# The catenoid limit for a bridge between two domains

**Student:** A bridge joins two domains of a block copolymer film, and the domains move apart. Why should there be a separation at which the bridge runs out of shapes? Couldn't it just get longer and thinner?

**Lecturer:** We can decide that from four premises.

1. The bridge is a body of revolution about the $z$ axis. Its surface has radius $r(z)>0$ for $-d/2\le z\le d/2$, with a continuous slope and a piecewise continuous second derivative.
2. The surface is pinned on two coaxial rings of equal radius $R$, a distance $d>0$ apart, so $r(\pm d/2)=R$. The rings and the domain surfaces outside them stay fixed while the shape varies.
3. The interface has a uniform, isotropic tension $\gamma>0$. The free energy of the model contains no chain-stretching or bending term.
4. The bridge exchanges material freely with the domains, at no free-energy cost per unit volume. The pressure difference $p$, inside minus outside, is therefore zero.

A shape is called stationary when the free energy has no first-order change under any small deformation that respects the pinning.

## The condition for a stationary shape

**Student:** The fourth premise looks convenient. Keep $p$ for a while, so that I can see what setting it to zero does.

**Lecturer:** Then the free energy is $F=\gamma A-pV$, with $A$ the area of the bridge surface and $V$ its volume. Write $r'=dr/dz$ and $w=\sqrt{1+r'^2}$. A slice of thickness $dz$ has slant width $w\,dz$ and circumference $2\pi r$, so

$$A=2\pi\int_{-d/2}^{d/2} r\,w\,dz,\qquad V=\pi\int_{-d/2}^{d/2} r^2\,dz. \tag{1}$$

Replace $r$ by $r+\eta$, where $\eta(z)$ is small and vanishes on both rings. To first order in $\eta$,

$$\delta F=2\pi\int_{-d/2}^{d/2}\left[\gamma\left(w\,\eta+\frac{r r'}{w}\,\eta'\right)-p\,r\,\eta\right]dz .$$

Integrate the $\eta'$ term by parts. The boundary term vanishes because of the pinning. Since $w'=r'r''/w$, we have $(rr'/w)'=r'^2/w+rr''/w^3$, and with $w-r'^2/w=1/w$ the variation becomes

$$\delta F=2\pi\int_{-d/2}^{d/2} r\,(2\gamma H-p)\,\eta\,dz,\qquad 2H=\frac{1}{rw}-\frac{r''}{w^3}. \tag{2}$$

The two terms of $2H$ are the principal curvatures, one around the axis and one along the meridian. Thus $H$ is the mean curvature, with the sign chosen to be positive for a cylinder. Because $\eta$ is arbitrary between the rings, stationarity requires $2\gamma H=p$, which is the Young–Laplace law.

**Student:** Then I have a counterexample to any limit. The cylinder $r=R$ is stationary at every length.

**Lecturer:** It has $2H=1/R$, so it is stationary for $p=\gamma/R$. Premise 4 excludes that pressure, and the limit we are deriving depends on this premise. With $p=0$ the two curvatures must cancel at every point:

$$H=0,\qquad\text{that is,}\qquad r\,r''=1+r'^2. \tag{3}$$

## Solving for the shape

**Student:** That equation is nonlinear. If you guess one solution and it fails at large $d$, another solution might survive.

**Lecturer:** We will find all of them. Differentiate $r/w$:

$$\left(\frac{r}{w}\right)'=\frac{r'}{w}-\frac{r\,r'r''}{w^3}=2H\,r\,r'.$$

For $H=0$ the continuous function $r/w$ is therefore a positive constant, which I call $a$. Putting $w=r/a$ into (3) gives the linear equation $r''=r/a^2$, whose general solution is

$$r=C_1e^{z/a}+C_2e^{-z/a}.$$

The relation $w=r/a$ also says that $r^2-a^2r'^2=a^2$, and this requires $4C_1C_2=a^2$. The two coefficients thus have the same sign, and they are positive because $r>0$. We can write them as $C_1=(a/2)e^{-z_0/a}$ and $C_2=(a/2)e^{z_0/a}$, which gives $r=a\cosh[(z-z_0)/a]$.

The radii on the two rings are equal, so their difference, $2a\sinh(d/2a)\sinh(z_0/a)$, must vanish. Hence $z_0=0$ and

$$r(z)=a\cosh\frac{z}{a}. \tag{4}$$

This surface is a catenoid, and $a$ is its neck radius.

**Student:** You wrote the surface as $r(z)$ from the start. Didn't that discard shapes with an overhang?

**Lecturer:** Describe the meridian by its arc length $\ell$ instead, with $dr/d\ell=\sin\theta$ and $dz/d\ell=\cos\theta$. Then $2H=\cos\theta/r-d\theta/d\ell$, and

$$\frac{d}{d\ell}(r\cos\theta)=2H\,r\sin\theta .$$

For $H=0$ the product $r\cos\theta$ is constant. If the constant is zero, $z$ does not change and the surface cannot join the two rings. Otherwise $dz/d\ell$ keeps one sign, so there is no overhang. No smooth axisymmetric bridge of zero mean curvature has been lost.

## The largest separation

**Student:** There is still one free constant, $a$, and one condition, $R=a\cosh(d/2a)$. Why can't I solve it for any $d$?

**Lecturer:** Introduce $u=d/(2a)$, which is positive. The condition then gives both the neck and the separation in terms of $u$:

$$\frac{a}{R}=\frac{1}{\cosh u},\qquad \frac{d}{R}=g(u)\equiv\frac{2u}{\cosh u}. \tag{5}$$

A bridge exists when $d/R$ is one of the values that $g$ takes. The function $g$ tends to zero both as $u\to0$ and as $u\to\infty$, and its derivative is

$$g'(u)=\frac{2\,(1-u\tanh u)}{\cosh u}. \tag{6}$$

The product $u\tanh u$ increases strictly from zero to infinity, since both factors are positive and increasing and $u$ is unbounded. So $g'$ changes sign once, from positive to negative, and $g$ has a single maximum, at the root of

$$u_*\tanh u_*=1,\qquad u_*=1.1997. \tag{7}$$

With $\tanh u_*=1/u_*$ we have $1/\cosh u_*=\sqrt{1-1/u_*^2}$. Substituting in (5) gives the largest separation $d_*$ and the neck radius $a_*$ there:

$$\frac{d_*}{R}=2\sqrt{u_*^2-1}=1.3255,\qquad \frac{a_*}{R}=\sqrt{1-\frac{1}{u_*^2}}=0.5524. \tag{8}$$

For $d<d_*$, equation (5) has two roots $u_1<u_*<u_2$. They give a wide catenoid with neck $a_1>a_*$ and a narrow one with neck $a_2<a_*$. At $d=d_*$ the two merge. For $d>d_*$ there is no root, and because (4) contains every solution of (3), the bridge has no stationary shape. The tension dropped out in (3), so both ratios in (8) are independent of $\gamma$.

**Student:** So the neck is still more than half the ring radius when the solution disappears. What stops a thinner neck from reaching farther?

**Lecturer:** At a neck of radius $b$ the curvature around the axis is $1/b$, and the meridian must bend outward with a curvature of the same magnitude. By (4), a catenoid with that neck reaches radius $R$ on both sides over a total length

$$D(b)=2b\operatorname{arcosh}\frac{R}{b}. \tag{9}$$

With $b=R/\cosh u$ this equals $R\,g(u)$. It has its maximum $d_*$ at $b=a_*$ and falls to zero as $b\to0$. Thinning the neck below $a_*$ shortens the span.

## Which shape is a minimum

**Student:** Stationary doesn't mean stable. Below the limit you have two shapes, and you haven't shown that either is a minimum.

**Lecturer:** With $p=0$ the free energy is $\gamma A$, so we need to compare areas. Take any profile allowed by premises 1 and 2, and let $b$ be its smallest radius, with $0<b\le R$. The vectors $(b,\sqrt{r^2-b^2})$ and $(1,|r'|)$ have lengths $r$ and $w$. The Cauchy–Schwarz inequality then gives

$$r\,w\ \ge\ b+|r'|\sqrt{r^2-b^2}. \tag{10}$$

Integrate over $z$. The profile passes from $R$ down to $b$ and back to $R$, so it crosses each intermediate radius at least twice. Therefore

$$A\ \ge\ B(b)\equiv2\pi\left[b\,d+2\int_b^R\sqrt{r^2-b^2}\,dr\right],$$

and carrying out the integral,

$$B(b)=2\pi\left[b\,d+R\sqrt{R^2-b^2}-b^2\operatorname{arcosh}\frac{R}{b}\right]. \tag{11}$$

In the derivative with respect to $b$, the terms containing $1/\sqrt{R^2-b^2}$ cancel, leaving

$$\frac{dB}{db}=2\pi\,[\,d-D(b)\,]. \tag{12}$$

**Student:** That is just a lower bound. Does any surface reach it?

**Lecturer:** Equality holds in (10) when $|r'|=\sqrt{r^2-b^2}/b$. The catenoid with neck $b$ satisfies this, and so does the cylinder $r=b$. Whenever $D(b)\le d$, cut that catenoid at its neck and insert a cylinder of radius $b$ and length $d-D(b)$. This composite profile has a continuous slope, meets both rings and crosses each intermediate radius twice, so its area equals $B(b)$.

For $b=a_1$ or $b=a_2$ the inserted length is zero, and we recover the two stationary shapes. Putting (5) into (11) gives their areas:

$$A_i=B(a_i)=2\pi R^2\left(\tanh u_i+\frac{u_i}{\cosh^2u_i}\right),\qquad i=1,2. \tag{13}$$

For $d<d_*$, the span $D(b)$ exceeds $d$ between $a_2$ and $a_1$ and is smaller than $d$ outside that interval. By (12), as $b$ increases, $B$ rises up to $a_2$, falls from $a_2$ to $a_1$, and rises again beyond $a_1$.

Every profile with $b>a_2$ therefore has $A\ge B(b)\ge A_1$. The wide catenoid is a local minimum among the allowed profiles. The narrow catenoid is not a minimum, since the composite profiles with $b$ slightly below $a_2$ lie arbitrarily close to it and have less area.

**Student:** And beyond the limit, where neither exists?

**Lecturer:** For $d>d_*$ we have $D(b)<d$ for every $b$. The composite profile then exists for every neck radius, and (12) is positive throughout. Along this family the free energy decreases steadily as the neck closes, and (11) tends to $2\pi R^2$ as $b\to0$. That is the area of the broken state, in which a flat disc with the same tension closes each ring.

## The barrier to breaking

**Student:** Then surely the bridge breaks as soon as the two discs have less area. Isn't that the same condition as $d=d_*$?

**Lecturer:** It is a different condition. Set the area (13) equal to $2\pi R^2$. This gives $u=\cosh^2u\,(1-\tanh u)$, whose root $u_c$ satisfies

$$2u_c=1+e^{-2u_c}. \tag{14}$$

The left side increases and the right side decreases, so there is a single root, $u_c=0.6392$. It is smaller than $u_*$ and thus belongs to the wide catenoid, at the separation

$$d_c=R\,g(u_c)=1.0554\,R .$$

The derivative of (13) with respect to $u$ is $4\pi R^2(1-u\tanh u)/\cosh^2u$. This is positive for $u<u_*$, as is $g'$, so the area of the wide catenoid grows with $d$. For $d_c<d<d_*$ the bridge therefore has a higher free energy than the discs while remaining a local minimum: it is metastable.

To close the neck by a continuous deformation through allowed profiles, the smallest radius must pass through $a_2$. At that moment the area is at least $B(a_2)=A_2$. The free energy must thus rise above that of the wide catenoid by at least

$$\Delta F=\gamma\,(A_2-A_1)=2\pi\gamma\int_{a_2}^{a_1}[\,D(b)-d\,]\,db, \tag{15}$$

where the second form follows from (12). This is positive for $d<d_*$, and it goes to zero as $d\to d_*$, where $a_1$ and $a_2$ merge.

## A bridge in a swollen film

**Student:** What does that give for a bridge in a solvent-swollen film of polystyrene-*block*-poly(2-vinylpyridine), PS-*b*-P2VP?

**Lecturer:** Model it as a P2VP bridge that crosses a PS layer between two P2VP domains and obeys the four premises. Take an assumed ring radius $R$ of 10 nm and an assumed tension $\gamma$ of 2 mN/m, so the results belong to this model. Let swelling have brought the separation to 12 nm, at a temperature $T$ of 300 K.

Equation (14) puts $d_c$ at 10.6 nm, and (8) puts $d_*$ at 13.3 nm. Our separation lies between them, so the bridge is metastable. Equations (5) and (13) give the two stationary shapes:

| Shape | $u$ | Neck radius (nm) | Area (nm²) |
|---|---|---|---|
| Wide catenoid | 0.805 | 7.45 | 700.0 |
| Narrow catenoid | 1.71 | 3.52 | 720.8 |

The two discs have a total area of 628.3 nm². With $k_B$ the Boltzmann constant, breaking the wide bridge lowers the free energy by 34.6 $k_BT$, but by (15) it first requires a rise of at least 10.1 $k_BT$.

If further swelling widens the gap by 10.5 percent at fixed ring radius, the separation reaches 13.3 nm. The neck has then narrowed from 7.45 nm to 5.52 nm, and at any larger separation the bridge has no stationary shape.

The smallest radius $b$ runs along the horizontal axis of the plot, which shows the lower bound $\gamma B(b)$ on the free energy, measured from that of the two discs, for three separations at $R$ = 10 nm, $\gamma$ = 2 mN/m and $T$ = 300 K. At $d$ = 12 nm the wide catenoid sits in the minimum at $a_1$, above the discs but separated from them by the maximum at $a_2$, which is the narrow catenoid. At $d_c$ the minimum is level with the discs, while at $d_*$ it merges with the maximum at $a_*$ and the barrier is gone.

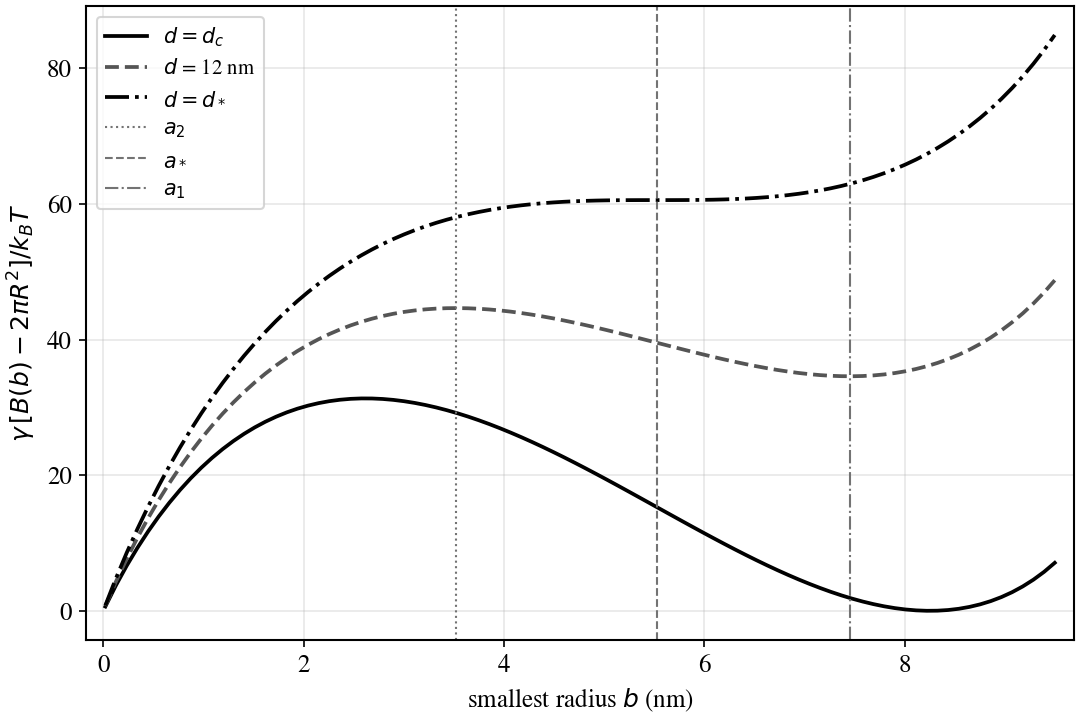

